# Humidity-dependent adhesion energy of rough surfaces

Dear colleague,

The quantity you asked about is the work per unit nominal area, $W$, needed to separate two rough surfaces held together by condensed liquid. It is counted positive when separation costs work. With $P(h)$ the distribution of gaps in the touching state, the result is

$$W=2\gamma\cos\theta\int_0^{h_K}\left(1-\frac{h}{h_K}\right)P(h)\,dh,\qquad h_K=2r_K\cos\theta ,$$

and for an exponential distribution with mean gap $b$, $P(h)=e^{-h/b}/b$,

$$W=2\gamma\cos\theta\left[1-\frac{b}{h_K}\left(1-e^{-h_K/b}\right)\right].$$

I derive it twice: first from the free energies of the two end states, then from the force during separation.

## Premises and notation

**Geometry.** Two nominally flat plates of area $A$ face each other. The local gap $h\ge 0$ is measured normal to the mean plane, and $P(h)\,dh$ is the fraction of $A$ with a gap between $h$ and $h+dh$, so that $\int_0^\infty P\,dh=1$. Solid contact spots have zero total area.

**Small slopes.** Stretch the gap profile laterally by a factor $\Lambda$ and leave all heights unchanged. Then $P(h)$ stays the same. The length of any contour line grows as $\Lambda$ and the nominal area as $\Lambda^2$, so the contour length per area falls as $1/\Lambda$. The in-plane curvature of the contours also falls as $1/\Lambda$. The result is the leading term for large $\Lambda$: each small patch is treated as a pair of parallel plates, and the side areas of the menisci are dropped.

**Fluid.** The liquid is incompressible, with surface tension $\gamma$ and molar volume $V_m$. It wets both plates with the same contact angle $\theta$, measured through the liquid, and $0\le\theta<\pi/2$. The vapour is an ideal gas at temperature $T$ and pressure $p=s\,p_{\rm sat}$, where $s<1$ is the relative humidity. Adsorbed layers on the dry parts are thin compared with the gaps that matter.

**Forces counted.** $W$ is the contribution of the condensed liquid. Solid–solid bonding, van der Waals attraction across the gap and elastic energy are left out.

**Suction.** Both routes need the pressure $p_l$ of liquid that can exchange molecules with the vapour. Starting from saturation, where the two phases have the same chemical potential $\mu_{\rm sat}$, we have

$$\mu_{\rm vapour}=\mu_{\rm sat}+RT\ln s,\qquad \mu_{\rm liquid}=\mu_{\rm sat}+V_m(p_l-p_{\rm sat}).$$

Equating them gives

$$p-p_l=\frac{RT}{V_m}\ln\frac1s-p_{\rm sat}(1-s).$$

Since $1-s\le\ln(1/s)$, the last term is at most a fraction $p_{\rm sat}V_m/(RT)$ of the first. This fraction is the ratio of the molar volumes of liquid and saturated vapour. I take it to be small and drop the term. The suction is then

$$\Pi\equiv p-p_l=\frac{RT}{V_m}\ln\frac1s=\frac{\gamma}{r_K},\qquad r_K=\frac{\gamma V_m}{RT\ln(1/s)} .$$

This fixes the convention for the Kelvin radius: $r_K$ is positive, and $1/r_K$ is the magnitude of the total curvature of the meniscus.

## First derivation: free energies of the end states

The plates sit in a large chamber that holds $T$ and the chemical potential $\mu$ fixed. The reversible work of separation is therefore the change in the grand potential $\Omega$. A bulk phase at pressure $p$ and volume $V$ contributes $-pV$, and each interface contributes its tension times its area.

Take one patch with gap $h$. Per unit area, its grand potential is

$$\omega_{\rm dry}=2\gamma_{SV}-p\,h,\qquad \omega_{\rm wet}=2\gamma_{SL}-p_l\,h .$$

Here $\gamma_{SV}$ is the tension of the solid surface in equilibrium with the vapour, adsorbed layer included, and $\gamma_{SL}$ is that of the solid–liquid interface. Young's relation, $\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta$, gives the difference

$$\Delta\omega(h)=\omega_{\rm wet}-\omega_{\rm dry}=-2\gamma\cos\theta+\Pi h .$$

The first term is the gain from wetting two faces. The second is the cost of holding liquid, instead of vapour, at a humidity below saturation. They cancel at

$$h_K=\frac{2\gamma\cos\theta}{\Pi}=2r_K\cos\theta ,$$

so that

$$\Delta\omega(h)=-2\gamma\cos\theta\left(1-\frac{h}{h_K}\right).$$

With the meniscus areas dropped, the patches do not interact. The total is then lowest when each patch takes its own lower state: wet for $h<h_K$ and dry for $h>h_K$. The touching state has the grand potential

$$\Omega_{\rm touch}=\Omega_{\rm dry}+A\int_0^{h_K}\Delta\omega(h)\,P(h)\,dh ,$$

where $\Omega_{\rm dry}$ belongs to the same plates with no liquid between them.

Now move the plates apart until every gap exceeds $h_K$. Every patch is then dry. The vapour volume gained between the plates is lost outside them, so the total vapour volume in the chamber is unchanged. The solid surfaces have kept their areas. Hence $\Omega_{\rm apart}=\Omega_{\rm dry}$, and

$$W=\frac{\Omega_{\rm apart}-\Omega_{\rm touch}}{A}=-\int_0^{h_K}\Delta\omega\,P\,dh=2\gamma\cos\theta\int_0^{h_K}\left(1-\frac{h}{h_K}\right)P(h)\,dh .$$

For the exponential distribution, integrate by parts, with $-e^{-h/b}$ as the antiderivative of $P$:

$$\int_0^{h_K}\left(1-\frac{h}{h_K}\right)\frac{e^{-h/b}}{b}\,dh=\left[-\left(1-\frac{h}{h_K}\right)e^{-h/b}\right]_0^{h_K}-\frac1{h_K}\int_0^{h_K}e^{-h/b}\,dh .$$

The bracket equals 1, and the remaining integral equals $b(1-e^{-h_K/b})$. Multiplication by $2\gamma\cos\theta$ gives the closed form stated at the start.

## Second derivation: force along the separation path

This route uses no solid surface energies. It follows the pull of the liquid on one plate while that plate is moved away.

**Where the meniscus stands.** Between parallel plates a distance $g$ apart, the meniscus is an arc of some radius $r$, because its in-plane curvature is dropped. Let $\varphi$ be the angle between its normal and the mid-plane. The contact angle sets the end values $\varphi=\pm(\pi/2-\theta)$, so the arc spans the height

$$g=\int_{-(\pi/2-\theta)}^{\pi/2-\theta}r\cos\varphi\,d\varphi=2r\cos\theta .$$

By Laplace's law, mechanical balance requires the liquid pressure to lie below the vapour pressure by $\gamma/r=2\gamma\cos\theta/g$. Exchange equilibrium requires this difference to be $\Pi=\gamma/r_K$. Both conditions hold at $g=2r_K\cos\theta=h_K$.

This position is stable where the gap widens from the liquid towards the vapour. If the meniscus stands at a narrower gap, the liquid pressure is below its equilibrium value, and so is the chemical potential of the liquid. Vapour condenses and the meniscus advances towards wider gaps. At a gap wider than $h_K$ the signs reverse and liquid evaporates. Given that liquid has formed in every narrow region, it fills the gaps below $h_K$.

**The force.** Lift one plate rigidly by a distance $D$ along the normal. A patch that had the gap $h$ now has the gap $h+D$, and it is wet if $h+D<h_K$. The wet fraction of the area is

$$F(D)=\int_0^{h_K-D}P(h)\,dh\qquad(0\le D\le h_K),$$

and it is zero for larger $D$. The outside of the plate feels the pressure $p$ everywhere. The inside feels $p$ on dry patches and $p-\Pi$ on wet ones. The net attraction per nominal area is therefore

$$\sigma(D)=\Pi\,F(D).$$

Surface tension also pulls on the plate along the contact lines, with normal component $\gamma\sin\theta$ per length. Its sum per nominal area is proportional to the contour length per area. It falls as $1/\Lambda$ and is dropped with the other terms of that order.

**The work.** If the liquid stays in equilibrium with the vapour at each $D$, the work per area is

$$W=\int_0^{h_K}\sigma(D)\,dD=\Pi\int_0^{h_K}dD\int_0^{h_K-D}P(h)\,dh .$$

The domain is the triangle $h\ge0$, $D\ge0$, $h+D\le h_K$. Integrating over $D$ first, at fixed $h$, gives a factor $h_K-h$:

$$W=\Pi\int_0^{h_K}(h_K-h)\,P(h)\,dh .$$

Each wet patch thus contributes a constant suction $\Pi$ times the distance $h_K-h$ over which it stays wet. Inserting $\Pi=2\gamma\cos\theta/h_K$ reproduces the general result.

For the exponential distribution the force law is explicit,

$$\sigma(D)=\Pi\left[1-e^{-(h_K-D)/b}\right],$$

and its integral is

$$W=\Pi\left[h_K-b\left(1-e^{-h_K/b}\right)\right]=2\gamma\cos\theta\left[1-\frac{b}{h_K}\left(1-e^{-h_K/b}\right)\right].$$

## Your case: a mean gap of 10 nm at a humidity of 0.95

I treat a model of two oxidised polysilicon faces with an exponential gap distribution. The temperature is 300 K. The condensate has an assumed surface tension of 0.07 N/m, an assumed molar volume of 18 cm³/mol and an assumed contact angle of 30°. The numbers below are those of this model.

At $s=$ 0.95 the steps are:

1. The suction is $\Pi=$ 7.11 MPa.
2. The Kelvin radius is $r_K=$ 9.85 nm.
3. The largest filled gap is $h_K=$ 17.1 nm, so $h_K/b=$ 1.71.
4. The wet fraction in the touching state is $F(0)=$ 0.818.
5. The adhesion energy is $W=$ 63.1 mJ/m².

The attraction per nominal area at the start of separation is $\sigma(0)=$ 5.82 MPa.

With the same plates and the same liquid, other humidities give:

| $s$ | $h_K$ (nm) | wet fraction | $W$ (mJ/m²) |
|---|---|---|---|
| 0.50 | 1.26 | 0.119 | 7.34 |
| 0.80 | 3.92 | 0.324 | 20.9 |
| 0.95 | 17.1 | 0.818 | 63.1 |
| 0.99 | 87.1 | 1.00 | 107 |

## Three consequences

**Limits.** Put $x=h_K/b$ and expand $e^{-x}$ for small $x$. The bracket in $W$ becomes $x/2$ to leading order, so

$$W\to\gamma\cos\theta\,\frac{h_K}{b}=\frac{2\gamma\cos^2\theta\;r_K}{b}\qquad(h_K\ll b).$$

In this range the adhesion energy is inversely proportional to the mean gap. As $s\to1$, $r_K$ and $h_K$ grow without bound and $W\to2\gamma\cos\theta$, which no longer depends on roughness.

**Humidity slope.** Write $W=\int_0^{h_K}(2\gamma\cos\theta-\Pi h)P\,dh$ and differentiate with respect to $\Pi$ at fixed $\gamma$ and $\theta$. The integrand vanishes at the upper limit, so the motion of that limit contributes nothing:

$$\frac{dW}{d\Pi}=-v,\qquad v=\int_0^{h_K}h\,P(h)\,dh .$$

Here $v$ is the condensed volume per nominal area. Since $d\Pi=-(RT/V_m)\,d\ln s$,

$$\frac{dW}{d\ln s}=\frac{RT}{V_m}\,v .$$

The slope of $W$ against $\ln s$ thus measures the condensed volume, whatever the form of $P(h)$. Because $v\ge0$, $W$ cannot fall as the humidity rises. For the exponential distribution

$$v=b-(b+h_K)\,e^{-h_K/b}.$$

In your case this is a mean liquid thickness of 5.09 nm. To first order, a rise of 0.01 in $s$ then raises $W$ by 7.42 mJ/m².

**Spread of gaps.** The function $\max(0,\,1-h/h_K)$ is convex in $h$. By Jensen's inequality its average over $P(h)$ is at least its value at the mean gap. At a fixed mean gap, a spread of gaps therefore cannot lower $W$ below the value for parallel smooth plates. Such plates at a gap of 10 nm would give 50.2 mJ/m² at $s=$ 0.95, less than the exponential distribution gives. At $s=$ 0.80 the length $h_K$ is smaller than the mean gap. Parallel plates would then be dry and have $W=0$, while the exponential distribution still gives the value in the table.

Exponentially distributed gaps and parallel smooth plates are compared in the plot of $W$ against $s$, both with a mean gap of 10 nm, at 300 K and with the liquid and contact angle of your case. The parallel plates have $W=0$ up to $s=$ 0.916, where $h_K$ reaches their gap, while the exponential distribution gives adhesion over the whole range shown. Above that humidity the curve for parallel plates rises steeply, and the two nearly merge as they approach the common limit $2\gamma\cos\theta$.

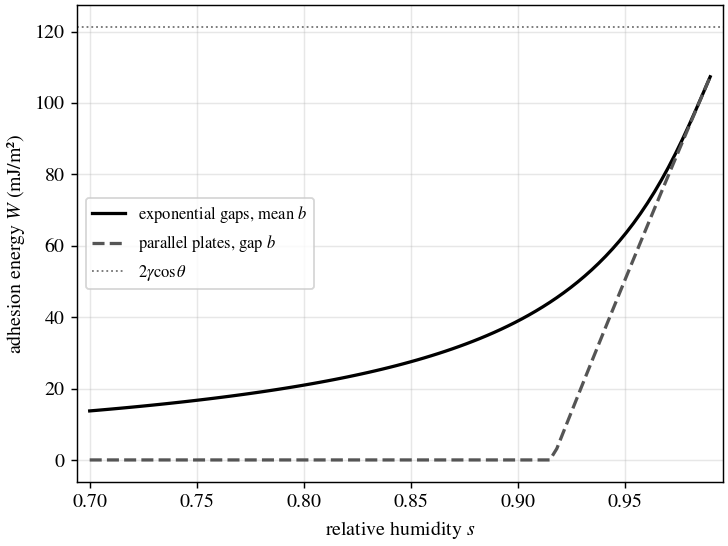

## What each route assumes

Both routes share the premises listed above: the suction $\Pi$ from exchange equilibrium, equal contact angles, small slopes, and liquid in every gap below $h_K$. Both also need the liquid to sustain its reduced pressure without forming bubbles. They differ in the rest.

**The free-energy route** assumes:

- Young's relation between the solid surface tensions and $\theta$;
- full equilibrium in the touching state and in the separated state;
- equal elastic energy and equal solid surface area in these two states.

It makes no assumption about the path between them. At fixed $T$ and $\mu$, the second law requires the work of any separation between these states to be at least the rise in $\Omega$. An irreversible separation therefore costs at least $W$ per area.

**The force route** assumes:

- Laplace's law, with $\theta$ as a geometric angle at the contact line;
- rigid motion of the plate along the normal;
- exchange equilibrium at every $D$, with the same $\theta$ while the contact lines recede.

It needs no solid surface tensions. In return for the stricter conditions on the path, it supplies the force law $\sigma(D)$, which the end states alone do not contain.